## Device-to-device scatter of stress-induced leakage

Electrical stress creates traps in an insulating film, and electrons cross the film through them. Two devices of equal area and equal average trap density differ in the number of their traps and in the depths at which these lie. This section derives the resulting relative variance of the trap-assisted current. For a thick film it is

$$
S_\infty=\frac{4\kappa}{\pi^2NA},
$$

where $N$ is the volume density of traps, $A$ the device area and $\kappa$ the decay constant of the electron amplitude in the film.

### Premises and conventions

The film has thickness $d$. The coordinate $u$ is measured from its mid-plane, so the electrodes lie at $u=-d/2$ (left) and $u=+d/2$ (right). Currents are positive magnitudes, and $q$ is the elementary charge.

1. **Placement.** The traps form a Poisson process of uniform density $N$ throughout the volume $Ad$. Their number $n$ is therefore Poisson distributed with mean $\bar n=NAd$. For given $n$, the depths $u_1,\dots,u_n$ are independent and uniform on $(-d/2,d/2)$.
2. **One trap.** Each trap offers one state that holds at most one electron. Its level lies in the energy window in which the left electrode is filled and the right one is empty. $N$ counts the traps in this window.
3. **Elastic tunnelling.** An electron enters and leaves a trap at the same energy. The barrier is flat and all counted levels lie equally far below its top, so one decay constant $\kappa$ holds for every trap and on both sides of it. The amplitude decays as $e^{-\kappa x}$ over a distance $x$, and the rate decays as $e^{-2\kappa x}$.
4. **Independence.** Each electron crosses by way of a single trap, and the occupation of one trap does not alter the rates of another. The currents of the traps add.
5. **Leakage.** The symbol $I$ denotes the time-averaged current through the traps. Direct tunnelling between the electrodes is not part of it. The variance refers to an ensemble of devices, not to fluctuations in time.

### The current through one trap

Let $\nu$ be the rate prefactor, first taken equal for both electrodes. A trap at $u$ is a distance $d/2+u$ from the left electrode and $d/2-u$ from the right one. The capture rate of the empty trap and the emission rate of the filled trap are

$$
c_L=\nu e^{-2\kappa(d/2+u)},\qquad c_R=\nu e^{-2\kappa(d/2-u)} .
$$

Let $f$ be the mean occupation. In the steady state as many electrons enter as leave:

$$
c_L(1-f)=c_Rf\quad\Longrightarrow\quad f=\frac{c_L}{c_L+c_R}.
$$

The current is $q$ times the emission rate $c_Rf$, so

$$
i(u)=q\,\frac{c_Lc_R}{c_L+c_R}=\frac{q}{1/c_L+1/c_R}.
$$

The sum of the reciprocal rates is

$$
\frac1{c_L}+\frac1{c_R}=\frac{e^{\kappa d}}{\nu}\left(e^{2\kappa u}+e^{-2\kappa u}\right)=\frac{2e^{\kappa d}}{\nu}\cosh(2\kappa u).
$$

Hence

$$
i(u)=\frac{i_m}{\cosh(2\kappa u)},\qquad i_m=\frac{q\nu}{2}\,e^{-\kappa d}.
$$

The current is largest at mid-film, where the two rates are equal. Away from the mid-plane the slower of the two steps limits it, and it falls as $e^{-2\kappa|u|}$ once $2\kappa|u|\gg1$.

### From one trap to the device

The device current is the sum

$$
I=\sum_{j=1}^{n}i(u_j),
$$

in which both the number of terms and the terms themselves are random. Its moment generating function gives all the moments needed. For one trap, the average over depth is

$$
g(s)=\frac1d\int_{-d/2}^{d/2}e^{s\,i(u)}\,du .
$$

For given $n$ the depths are independent, so the average of $e^{sI}$ is $g(s)^n$. Averaging over the Poisson number then gives

$$
\left\langle e^{sI}\right\rangle=\sum_{n=0}^{\infty}e^{-\bar n}\frac{\bar n^{\,n}}{n!}\,g(s)^n=e^{\bar n[g(s)-1]} .
$$

The function $i(u)$ is bounded, so $g(s)$ is finite for every finite $s$. With $\bar n=NAd$ the logarithm becomes

$$
\ln\left\langle e^{sI}\right\rangle=NA\int_{-d/2}^{d/2}\left[e^{s\,i(u)}-1\right]du .
$$

The cumulant $K_m$ is the $m$-th derivative of this logarithm at $s=0$:

$$
K_m=NA\int_{-d/2}^{d/2}i(u)^m\,du .
$$

The first cumulant is the mean $\langle I\rangle$, the second is the variance, and the third is the third central moment. The variance contains the integral of $i^2$ without subtraction of a squared mean, because the number of traps fluctuates as well as their depths.

### The two integrals

Define

$$
J_1=\int_{-d/2}^{d/2}\frac{du}{\cosh(2\kappa u)},\qquad
J_2=\int_{-d/2}^{d/2}\frac{du}{\cosh^2(2\kappa u)} .
$$

Then $\langle I\rangle=NAi_mJ_1$ and $\operatorname{Var}I=NAi_m^2J_2$. The substitution $y=2\kappa u$ gives $du=dy/(2\kappa)$ and the limits $\pm\kappa d$.

For $J_1$, an antiderivative of $1/\cosh y$ is $2\arctan[\tanh(y/2)]$, since

$$
\frac{d}{dy}\,2\arctan\left(\tanh\frac y2\right)
=\frac{1/\cosh^2(y/2)}{1+\tanh^2(y/2)}
=\frac1{\cosh^2(y/2)+\sinh^2(y/2)}=\frac1{\cosh y}.
$$

This antiderivative is odd, so the two limits contribute equally:

$$
J_1=\frac{2}{\kappa}\arctan\left(\tanh\frac{\kappa d}{2}\right).
$$

For $J_2$, the antiderivative of $1/\cosh^2y$ is $\tanh y$, and

$$
J_2=\frac{\tanh(\kappa d)}{\kappa}.
$$

### Relative variance for any thickness

The relative variance is the variance divided by the squared mean:

$$
S=\frac{\operatorname{Var}I}{\langle I\rangle^2}=\frac{J_2}{NA\,J_1^2}
=\frac{\kappa\tanh(\kappa d)}{4NA\,\arctan^2[\tanh(\kappa d/2)]} .
$$

The peak current $i_m$ has cancelled. With it the prefactor $\nu$ and the factor $e^{-\kappa d}$ drop out of the relative scatter, although they set the mean current.

**Thin limit.** For $\kappa d\to0$ the numerator tends to $\kappa^2d$ and the squared arctangent to $(\kappa d/2)^2$. This gives $S\to1/(NAd)=1/\bar n$. All traps then carry the same current, and the Poisson scatter of their number remains.

**Thick limit.** For $\kappa d\to\infty$ both hyperbolic tangents tend to 1 and the arctangent tends to $\pi/4$. The integrals become $J_1=\pi/(2\kappa)$ and $J_2=1/\kappa$, so

$$
\boxed{S_\infty=\frac{1/\kappa}{NA\,[\pi/(2\kappa)]^2}=\frac{4\kappa}{\pi^2NA}}
$$

The relative standard deviation is

$$
s=\sqrt{S_\infty}=\frac2\pi\sqrt{\frac{\kappa}{NA}} .
$$

**Approach to the thick limit.** Put $\epsilon=e^{-\kappa d}$. Then $\tanh(\kappa d/2)=(1-\epsilon)/(1+\epsilon)$, and the subtraction formula of the tangent gives

$$
\arctan\frac{1-\epsilon}{1+\epsilon}=\frac\pi4-\arctan\epsilon .
$$

Since $\tanh(\kappa d)=(1-\epsilon^2)/(1+\epsilon^2)$ differs from 1 in second order, the expansion to first order in $\epsilon$ is

$$
\frac{S}{S_\infty}=\frac{\tanh(\kappa d)}{[1-(4/\pi)\arctan\epsilon]^2}
=1+\frac8\pi\,e^{-\kappa d}+O(e^{-2\kappa d}).
$$

The condition for a thick film is therefore $e^{-\kappa d}\ll1$.

The relative variance for any thickness is compared with its thin limit $1/(NAd)$ and its thick limit $S_\infty$ in the figure, all divided by $S_\infty$, so that $\kappa d$ is the only parameter left. The full result follows the thin limit at small $\kappa d$ and levels off at the thick limit at large $\kappa d$. The two limits cross at $\kappa d=\pi^2/4\approx$ 2.47, where the full result lies above both, at 1.24 times $S_\infty$.

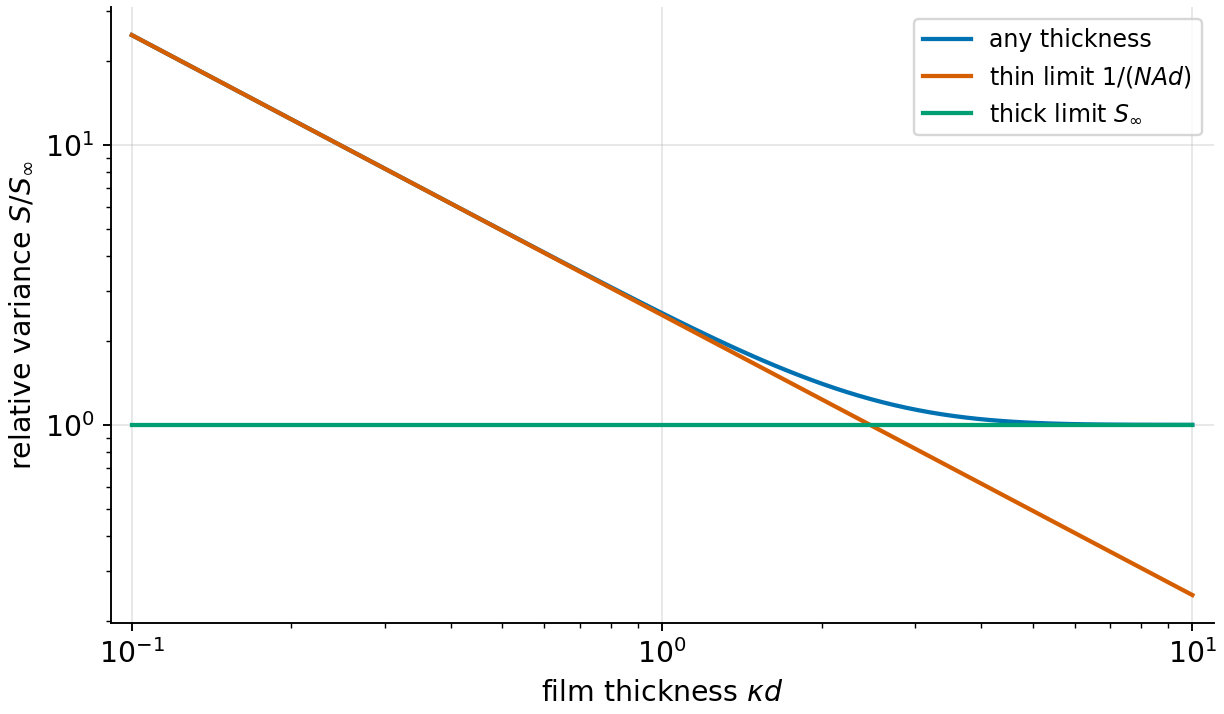

### What sets the scatter

**An equivalent layer.** Consider a Poisson number of traps with mean $n_{\rm eq}$, all carrying equal currents. Their relative variance is $1/n_{\rm eq}$. Equating this to $S_\infty$ gives

$$
n_{\rm eq}=\frac{\pi^2NA}{4\kappa}=NA\,w,\qquad w=\frac{\pi^2}{4\kappa}.
$$

The scatter equals that of equal traps in a layer of thickness $w$. Further thickening of a thick film adds traps near the electrodes, but it does not change $w$.

**Number and depth.** The variance can be divided into two parts. Let $\langle i\rangle$ and $\langle i^2\rangle$ be averages over the depth of one trap. The law of total variance, with $\operatorname{Var}n=\bar n$, gives

$$
\operatorname{Var}I=\bar n\left(\langle i^2\rangle-\langle i\rangle^2\right)+\bar n\langle i\rangle^2 .
$$

The first term comes from the random depths and the second from the random number. Since $\langle I\rangle=\bar n\langle i\rangle$, the number contributes $1/\bar n=1/(NAd)$ to the relative variance. In a thick film its share of the total is

$$
\frac{1/(NAd)}{S_\infty}=\frac{\pi^2}{4\kappa d}=\frac wd .
$$

This share tends to zero as $\kappa d$ grows, and the random depths then account for the scatter.

**Growth under stress.** Suppose that stress raises $N$ while the placement stays Poisson and uniform and $\kappa$ and $i_m$ stay fixed. The mean current grows as $N$, and the relative standard deviation falls as $N^{-1/2}$. The ratio of variance to mean keeps the value

$$
\frac{\operatorname{Var}I}{\langle I\rangle}=i_m\frac{J_2}{J_1}=\frac{2i_m}{\pi}
$$

in a thick film. It contains neither the trap density nor the area.

**Asymmetry of the distribution.** The third cumulant requires the integral of $1/\cosh^3y$. Differentiation gives

$$
\frac{d}{dy}\frac{\sinh y}{\cosh^2y}=\frac{2}{\cosh^3y}-\frac1{\cosh y}.
$$

The differentiated function vanishes at $y\to\pm\infty$. Integration over all $y$ thus gives $2\int\cosh^{-3}y\,dy=\int\cosh^{-1}y\,dy=\pi$, so the integral of $1/\cosh^3y$ is $\pi/2$. With $du=dy/(2\kappa)$ the third cumulant is $K_3=NAi_m^3\pi/(4\kappa)$. The skewness of the thick-film current is

$$
\gamma=\frac{K_3}{K_2^{3/2}}=\frac\pi4\sqrt{\frac{\kappa}{NA}}=\frac{\pi^2}{8}\,s .
$$

It is positive and proportional to the relative standard deviation.

### Unequal electrodes

Let the prefactors now be $\nu_L$ and $\nu_R$. The sum of reciprocal rates becomes

$$
\frac1{c_L}+\frac1{c_R}=e^{\kappa d}\left(\frac{e^{2\kappa u}}{\nu_L}+\frac{e^{-2\kappa u}}{\nu_R}\right)
=\frac{2e^{\kappa d}}{\sqrt{\nu_L\nu_R}}\cosh[2\kappa(u-u_0)],
$$

with

$$
u_0=\frac{1}{4\kappa}\ln\frac{\nu_L}{\nu_R}.
$$

The profile keeps its shape and moves by $u_0$ towards the electrode with the smaller prefactor. If $u_0$ stays fixed while $\kappa d\to\infty$, both limits of the shifted integrals still go to infinity. The integrals keep the values $\pi/(2\kappa)$ and $1/\kappa$, so $S_\infty$ is unchanged.

### Numerical illustration: an Al₂O₃ memory dielectric

Take a model Al₂O₃ memory dielectric with 10¹⁸ traps per cm³, a thickness of 8 nm and a square cell of side 50 nm. The traps satisfy the premises above, with equal prefactors at the two electrodes. Their levels lie at an assumed depth $\phi$ of 2 eV below the top of the barrier, and the tunnelling mass $m^*$ is assumed to be 0.4 free-electron masses. For a flat barrier and a parabolic band,

$$
\kappa=\frac{\sqrt{2m^*\phi}}{\hbar},
$$

which gives 4.58 nm⁻¹. The product $\kappa d$ is 36.7, and the first-order thickness correction $(8/\pi)e^{-\kappa d}$ is 3.1 × 10⁻¹⁶. The thick-film formula therefore applies to this model.

| Quantity | Value |
|---|---|
| Mean number of traps in the cell, $\bar n$ | 20 |
| Equivalent layer thickness, $w$ | 0.538 nm |
| Equivalent number of equal traps, $n_{\rm eq}$ | 1.35 |
| Relative variance, $S_\infty$ | 0.743 |
| Relative standard deviation, $s$ | 86.2 percent |
| Share of the variance due to trap number, $w/d$ | 6.73 percent |
| Skewness, $\gamma$ | 1.06 |

The equivalent number is smaller than the mean number of traps in the cell, because traps far from mid-film carry less current.

For a relative standard deviation $s_t$ of 10 percent at the same trap density, the required area is

$$
A_t=\frac{4\kappa}{\pi^2Ns_t^2}.
$$

This corresponds to a square of side 431 nm. These values belong to the model with its assumed barrier and mass.